Electrode polarisation by mobile H⁺ in a water-exposed porous organosilicate: a worked problem

PROBLEM

Two sets of metal lines are separated by a porous organosilicate dielectric that has been exposed to water. Treat the facing sides of the lines as parallel plane electrodes of total area A at x = −L/2 and x = +L/2, so that L is the full gap. Edge fields are left out, and all quantities are functions of x and the time t. The elementary charge is q, Boltzmann's constant is k and the temperature is T. Describe the dielectric by the following model.

1. The film, with its pores and its water, is a uniform continuum of constant permittivity ε = εᵣε₀.

2. It contains one mobile species, H⁺, with charge +q and number density p(x,t). The countercharge is fixed: immobile sites of charge −q are spread uniformly with density n. Ions are not created, trapped or neutralised.

3. The ions form an ideal dilute solution. They diffuse with a constant coefficient D and drift with the mobility qD/(kT) given by the Einstein relation.

4. Both electrodes are blocking, so that neither ions nor electrons cross them. The ions can reach the electrode planes, and there is no separate interface layer.

5. Before t = 0 the film is neutral and free of field, with p = n everywhere. At t = 0 an ideal voltage source raises the left electrode to a potential V₀ above the right one and holds it there.

The given conditions are:

  Gap: L = 200 nm
  Electrode area: A = 1 mm²
  Temperature: T = 300 K
  Voltage step: V₀ = 2 mV

The following values are assumed parameters of the model. The numerical results belong to this model film and are not properties of a particular material.

  Relative permittivity: εᵣ = 3.0
  Density of fixed sites, and mean density of H⁺: n = 10¹⁷ cm⁻³
  Diffusion coefficient of H⁺: D = 10⁻¹⁰ cm²/s

The constants are q = 1.602 × 10⁻¹⁹ C, k = 1.381 × 10⁻²³ J/K and ε₀ = 8.854 × 10⁻¹² F/m.

(a) Linearise the transport equations for small bias. Find the screening length λ, the ionic conductivity σ and the dielectric relaxation time τ₀.

(b) Find the final distribution of the ions and the final electrode charge, and check that the bias is small.

(c) For λ ≪ L, derive the time constant τ with which the screening layers charge, and evaluate it.

(d) Solve the linear problem at finite λ/L. Find the error of the result of (c) and the share of the ionic charging that the slowest mode carries.

(e) Find the current in the external circuit. How long after the step does it fall below the limit Iₘᵢₙ = 1 fA set for a leakage test?

(f) A second film has the same geometry and is assumed to have the same permittivity. At the same T and V₀, made-up readings give a final electrode charge of 8 pC and a decay time of 10 ms for the tail of the current. Find n and D for this film.

SOLUTION

(a) The linear equations

Count the electric field E and the ionic current density j as positive along +x. Diffusion and drift together give

  j = −qD ∂p/∂x + (q²D/(kT)) p E.   (1)

The net charge density is ρ = q(p − n). Because n is constant in time, conservation of the ions and Gauss's law read

  ∂ρ/∂t = −∂j/∂x,   ε ∂E/∂x = ρ.   (2)

Put p = n + ρ/q into (1). Both ρ and E vanish at zero bias, so their product is of second order in V₀. We drop it on the premise |ρ| ≪ qn, which is checked in (b) and (e). What remains is

  j = −D ∂ρ/∂x + σE,   with σ = q²nD/(kT).   (3)

Differentiating (3) with respect to x and using both parts of (2) gives

  ∂ρ/∂t = D ∂²ρ/∂x² − (σ/ε) ρ.   (4)

The last term removes net charge at the rate σ/ε, and the first term on the right spreads it by diffusion. They define the dielectric relaxation time and the screening length:

  τ₀ = ε/σ,   λ = √(Dτ₀) = √(εkT/(q²n)).   (5)

The density in λ is that of the mobile ions. The fixed sites make the film neutral at rest, but they carry no current and add nothing to σ.

The data give ε = 2.66 × 10⁻¹¹ F/m, kT/q = 0.02585 V, qn = 1.60 × 10⁴ C/m³ and D = 1.00 × 10⁻¹⁴ m²/s. Hence

  λ = √[(2.66 × 10⁻¹¹ F/m)(0.02585 V)/(1.60 × 10⁴ C/m³)] = 6.55 nm,

  σ = (1.60 × 10⁴ C/m³)(1.00 × 10⁻¹⁴ m²/s)/(0.02585 V) = 6.20 × 10⁻⁹ S/m,

  τ₀ = (2.66 × 10⁻¹¹ F/m)/(6.20 × 10⁻⁹ S/m) = 4.29 ms.

The units follow from F·V = C, which leaves m² under the root, and from C/(V·s) = S and F/S = s.

To include the electrodes, let P(x,t) be the ionic charge per unit area that has crossed the plane x since the step. Then ∂P/∂t = j, and P = 0 at t = 0. The first part of (2) gives ρ = −∂P/∂x. The blocking condition becomes P = 0 at both walls, x = ±L/2.

Let Q(t) be the charge per unit area on the left electrode, so that εE = Q at the left wall. Integrating Gauss's law from that wall gives

  εE(x,t) = Q(t) − P(x,t).   (6)

At the right wall εE is again Q, so the right electrode carries −Q. Write ⟨f⟩ for the average of a function f over the gap. The source fixes ⟨E⟩ = V₀/L, and the average of (6) is therefore

  Q = Q₀ + ⟨P⟩,   with Q₀ = εV₀/L.   (7)

Q₀ is the charge that appears at the instant of the step, before any ion has moved. Finally, put j = ∂P/∂t, ρ = −∂P/∂x and (6) into (3), and multiply by τ₀:

  τ₀ ∂P/∂t = λ² ∂²P/∂x² + Q − P.   (8)

Equations (7) and (8), with P = 0 at the walls and at t = 0, state the whole linear problem.

(b) The final state

Define M = L/(2λ), the half gap measured in screening lengths. Here M = 15.3, and λ/L = 0.0327.

In the final state the left side of (8) vanishes. The solution that is zero at both walls is

  P∞(x) = Q∞ [1 − cosh(x/λ)/cosh M].   (9)

Its average is Q∞[1 − (tanh M)/M]. Inserting this in (7) gives Q∞(tanh M)/M = Q₀, or

  Q∞ = Q₀ M coth M = (εV₀/(2λ)) coth M.   (10)

The charge density is −∂P∞/∂x. With (10), and with ε/λ² = q²n/(kT) from (5), it corresponds to

  (p − n)/n = (qV₀/(2kT)) sinh(x/λ)/sinh M.   (11)

Thus H⁺ gathers at the right, negative electrode. At the left electrode it is depleted, and the uncovered fixed sites supply the negative screening charge. For M ≫ 1 each disturbance falls off as exp(−ξ/λ), where ξ is the distance from its wall.

The magnitude of (11) is largest at the walls, so the small-bias premise for the final state is

  qV₀/(2kT) ≪ 1.

Here qV₀/(2kT) = (2 mV)/(2 × 25.9 mV) = 0.0387. The density at the walls changes by 3.87 %, and the premise is met.

The geometric capacitance is εA/L = 133 pF, so the charge at the instant of the step is AQ₀ = 0.266 pC. By (10) the final charge is AQ∞ = 4.06 pC, larger by the factor M coth M = 15.3. From (6), (9) and (10), the final field at the centre of the gap is (V₀/L) M/sinh M, which is a fraction 7.10 × 10⁻⁶ of its initial value.

(c) The charging time of thin layers

Take λ ≪ L and look for a solution that changes slowly on the scale of τ₀. By (4), charge that diffuses in from a wall relaxes within a distance of order λ, so the interior of the film stays neutral. There P has a uniform value Pᵢ(t), and the field has the uniform value Eᵢ = (Q − Pᵢ)/ε. In the interior, (8) reduces to τ₀ dPᵢ/dt = Q − Pᵢ, which is Ohm's law:

  dPᵢ/dt = σEᵢ.   (12)

Subtract the interior form of (8) from the full equation. The difference u = P − Pᵢ obeys

  τ₀ ∂u/∂t = λ² ∂²u/∂x² − u.

For slow change we drop the left side against u. The solution that makes P vanish at the wall and tends to Pᵢ in the interior is

  P = Pᵢ [1 − exp(−ξ/λ)].

The layer at the right wall therefore holds the charge +Pᵢ per unit area, and the layer at the left wall holds −Pᵢ. By (6), the field near either wall is

  E = Eᵢ + (Pᵢ/ε) exp(−ξ/λ).

The first term, integrated over the gap, gives EᵢL. The second gives λPᵢ/ε at each of the two walls. Their sum is the applied voltage:

  V₀ = EᵢL + 2λPᵢ/ε.   (13)

Eliminating Eᵢ with (12) leaves

  (L/σ) dPᵢ/dt + (2λ/ε) Pᵢ = V₀.   (14)

This is the equation of a resistor charging a capacitor. The resistor is the film, R = L/(σA). The capacitor consists of the two screening layers in series, each of capacitance εA/λ, so that C = εA/(2λ). With Pᵢ = 0 at t = 0, the solution is

  Pᵢ(t) = (εV₀/(2λ)) [1 − exp(−t/τ)],

where τ = RC = εL/(2λσ). Since ε/σ = λ²/D by (5),

  τ = λL/(2D).   (15)

The factor 2 comes from the two layers in series, with L the full gap. An equivalent form is τ = Mτ₀. The term τ₀ ∂u/∂t that we dropped is therefore of relative order τ₀/τ = 1/M, and the premise of slow change is consistent with λ ≪ L.

For the model film,

  τ = (6.55 × 10⁻⁹ m)(2.00 × 10⁻⁷ m)/(2 × 1.00 × 10⁻¹⁴ m²/s) = 65.5 ms.

The circuit elements are R = 3.23 × 10⁷ Ω and C = 2.03 nF. With Ω·F = s, their product is the same 65.5 ms. The area cancels in RC, and V₀ does not enter because the equations are linear.

(d) The solution at finite λ/L

Insert (7) into (8) and write the result as

  τ₀ ∂P/∂t = Q₀ − KP,   with Kf = −λ²f″ + f − ⟨f⟩.   (16)

Primes denote derivatives with respect to x, and the operator K acts on functions that vanish at both walls. For two such real functions f and g, integration by parts gives

  ⟨g Kf⟩ = λ²⟨f′g′⟩ + ⟨fg⟩ − ⟨f⟩⟨g⟩.

This is symmetric in f and g. It is positive for g = f when f is not identically zero, because ⟨f²⟩ ≥ ⟨f⟩². K is a regular Sturm–Liouville operator plus a bounded symmetric term, so by the spectral theorem it has a complete orthogonal set of eigenfunctions. Its eigenvalues are real and positive.

K is unchanged by the reflection x → −x, so the eigenfunctions can be chosen even or odd. The odd ones have zero average and are not driven by the constant Q₀. Call the even ones fₘ, with Kfₘ = wₘfₘ, and number them m = 1, 2, … in order of rising wₘ.

Write P = Σ aₘ(t) fₘ(x). Multiplying (16) by fₘ and averaging gives

  τ₀ daₘ/dt = Q₀⟨fₘ⟩/⟨fₘ²⟩ − wₘaₘ.

Each amplitude starts from zero and approaches its final value with the time constant τₘ = τ₀/wₘ. Inserting the amplitudes in (7) gives

  Q(t) = Q₀ + Q₀ Σ (βₘ/wₘ) [1 − exp(−t/τₘ)],   (17)

with the non-negative weights βₘ = ⟨fₘ⟩²/⟨fₘ²⟩. They obey two sum rules:

  Σ βₘ = 1,   Σ βₘ/wₘ = M coth M − 1.   (18)

The first is Parseval's identity for the constant function 1. The second follows from comparing (17) at t → ∞ with (10).

Now look for modes slower than τ₀, that is, with w < 1. The eigenvalue equation is λ²f″ − (1 − w)f = −⟨f⟩, and its right side is a constant. An even solution that vanishes at the walls is a multiple of

  f = 1 − cosh(2yx/L)/cosh y,   with y = M√(1 − w).   (19)

For this function the left side of the equation equals −(1 − w), while ⟨f⟩ = 1 − (tanh y)/y. The equation is satisfied if w = (tanh y)/y. Since also w = 1 − y²/M², the condition on y is

  (y − tanh y)/y³ = 1/M².   (20)

To count its roots, use the partial-fraction expansion (tanh y)/y = Σ 2/(y² + bₗ²), where bₗ = (l + 1/2)π and l = 0, 1, 2, …. Subtracting it from its value 1 at y = 0 and dividing by y² turns the left side of (20) into Σ 2/[bₗ²(y² + bₗ²)]. Every term falls as y grows, and the sum falls from 1/3 at y = 0 towards zero. For M > √3 there is thus one positive root and no more. One mode is slower than τ₀, and all the other modes have τₘ ≤ τ₀.

For large M the root y is large, and tanh y differs from 1 by a term of order exp(−2y). Without that term the condition w = (tanh y)/y becomes w√(1 − w) = 1/M. Solving in powers of 1/M gives w₁ = 1/M + 1/(2M²) + O(1/M³), and so 1/w₁ = M − 1/2 + O(1/M). With τ = Mτ₀ and 1/(2M) = λ/L,

  τ₁ = τ [1 − λ/L + O(λ²/L²)].   (21)

The slowest time constant therefore tends to (15) as λ/L → 0, and the leading relative correction is −λ/L.

The slowest time constant falls steadily below the thin-layer value as the screening layers fill more of the gap. The figure shows τ₁/τ from the root of (20), which depends on λ/L alone, together with the line 1 − λ/L from (21). The two nearly coincide for the model film, at λ/L = 0.0327, while for thicker layers the first correction also overestimates τ₁.

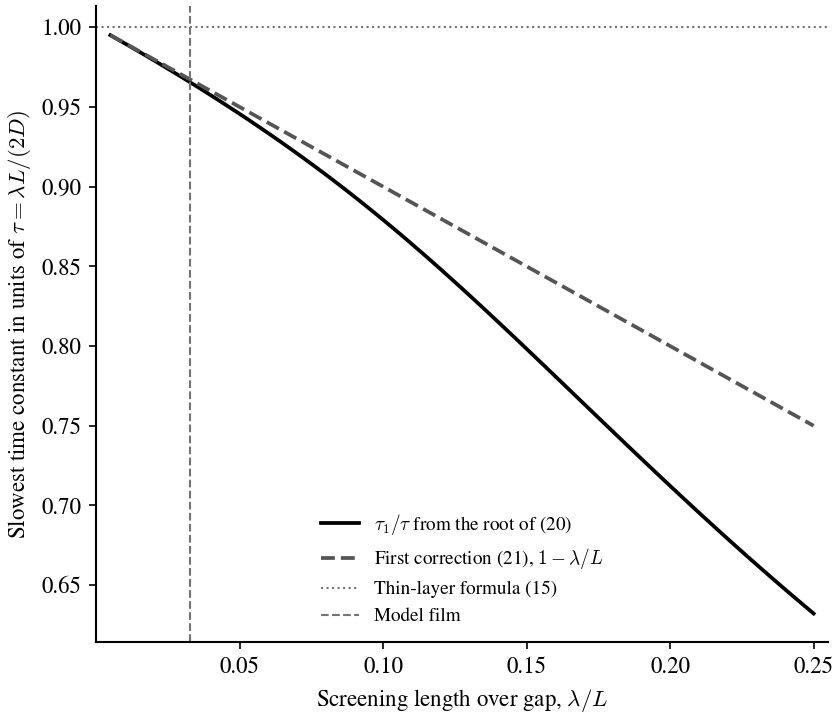

For the weight of this mode, (19) gives ⟨f₁⟩ = 1 − w₁ and ⟨f₁²⟩ = 1 − 3w₁/2 + 1/(2cosh²y). Hence

  β₁ = (1 − w₁)²/[1 − 3w₁/2 + 1/(2cosh²y)].   (22)

Solving (20) numerically with M = 15.27 gives y = 14.75, w₁ = 0.06781 and β₁ = 0.9674. The three values of the time constant are:

  Thin-layer formula (15): τ = 65.47 ms
  With the first correction (21): τ(1 − λ/L) = 63.32 ms
  From the root of (20): τ₁ = τ₀/w₁ = 63.21 ms

Formula (15) exceeds τ₁ by 3.6 %. By (17) and (18), the slow mode supplies the fraction

  (β₁/w₁)/(M coth M − 1) = 99.94 %

of the charge A(Q∞ − Q₀) that the motion of the ions draws onto the electrode. All the faster modes together supply the remaining 0.06 %.

(e) The current in the external circuit

For t > 0 the source delivers the current I = A dQ/dt. Differentiating (17) gives

  I(t) = I₀ Σ βₘ exp(−t/τₘ),   with I₀ = AQ₀/τ₀ = V₀/R.   (23)

By the first sum rule in (18) the current starts at I₀, the ohmic current of the uniform film:

  I₀ = (0.00200 V)/(3.23 × 10⁷ Ω) = 6.20 × 10⁴ fA.

Every term in (23) is non-negative and decays, so I falls monotonically to zero. The slow mode starts at β₁I₀ = 6.00 × 10⁴ fA. The other modes have τₘ ≤ τ₀, and together they contribute at most (1 − β₁)I₀ exp(−t/τ₀).

The slow term reaches Iₘᵢₙ at the time

  t = τ₁ ln(β₁I₀/Iₘᵢₙ) = (63.2 ms) × ln(6.00 × 10⁴ fA/1 fA) = 695 ms.

At that time the bound on the faster modes is 7.0 × 10⁻⁶⁸ fA, less than a millionth of Iₘᵢₙ, so they do not affect the figures given. A reading taken before 695 ms exceeds the leakage limit, although by premise 4 no charge crosses either electrode. The whole of this current goes into charging the electrodes as the screening layers form.

The current also lets us check the small-bias premise during the transient. By (7), dQ/dt = ⟨j⟩. Average (3) over the gap and use the fact that ρ is odd in x:

  I/A = σV₀/L − (2D/L) ρ(L/2, t).

Solving for the charge density at the wall gives

  ρ(L/2, t)/(qn) = (qV₀/(2kT)) [1 − I(t)/I₀].

The wall value thus rises monotonically to the final value found in (b). By the maximum principle for (4), with ρ = 0 at t = 0, the magnitude of ρ inside the film does not exceed its largest value at the walls. The linear solution therefore satisfies |ρ|/(qn) ≤ 0.0387 at all positions and times.

(f) Density and diffusion coefficient from the readings

Substituting (5) in (15) gives

  τ = (L/(2qD)) √(εkT/n).

At fixed ε and T, the time constant is proportional to L and inversely proportional to D√n. A time constant by itself therefore fixes the product D√n. The final charge (10) does not contain D and supplies the second relation that is needed.

Suppose that the second film also has M ≫ 1, so that coth M can be replaced by 1. Then (10) gives

  λ = εAV₀/(2AQ∞) = (2.66 × 10⁻¹¹ F/m)(1.00 × 10⁻⁶ m²)(0.00200 V)/(2 × 8.00 × 10⁻¹² C) = 3.32 nm.

This means M = 30.1, which confirms the supposition. From (5),

  n = εkT/(q²λ²) = 3.89 × 10¹⁷ cm⁻³.

Identifying the measured decay time with τ in (15) gives

  D = λL/(2τ) = (3.32 × 10⁻⁹ m)(2.00 × 10⁻⁷ m)/(2 × 0.0100 s) = 3.32 × 10⁻¹⁴ m²/s,

or 3.32 × 10⁻¹⁰ cm²/s. By (23) the tail of the current decays with τ₁, so (21) refines this value by the factor 1 − λ/L, to D = 3.27 × 10⁻¹⁰ cm²/s. Within the model, the second film has 3.89 times the ion density of the first and 3.27 times its diffusion coefficient.

RESULT

Under premises 1 to 5, with qV₀/(2kT) ≪ 1 and λ ≪ L, the screening layers at two blocking electrodes a distance L apart charge with the time constant

  τ = λL/(2D),   where λ = √(εkT/(q²n)).

For the model film with the assumed εᵣ, n and D, the screening length is 6.55 nm and τ = 65.5 ms. Keeping the finite ratio λ/L gives a slowest time constant of 63.2 ms.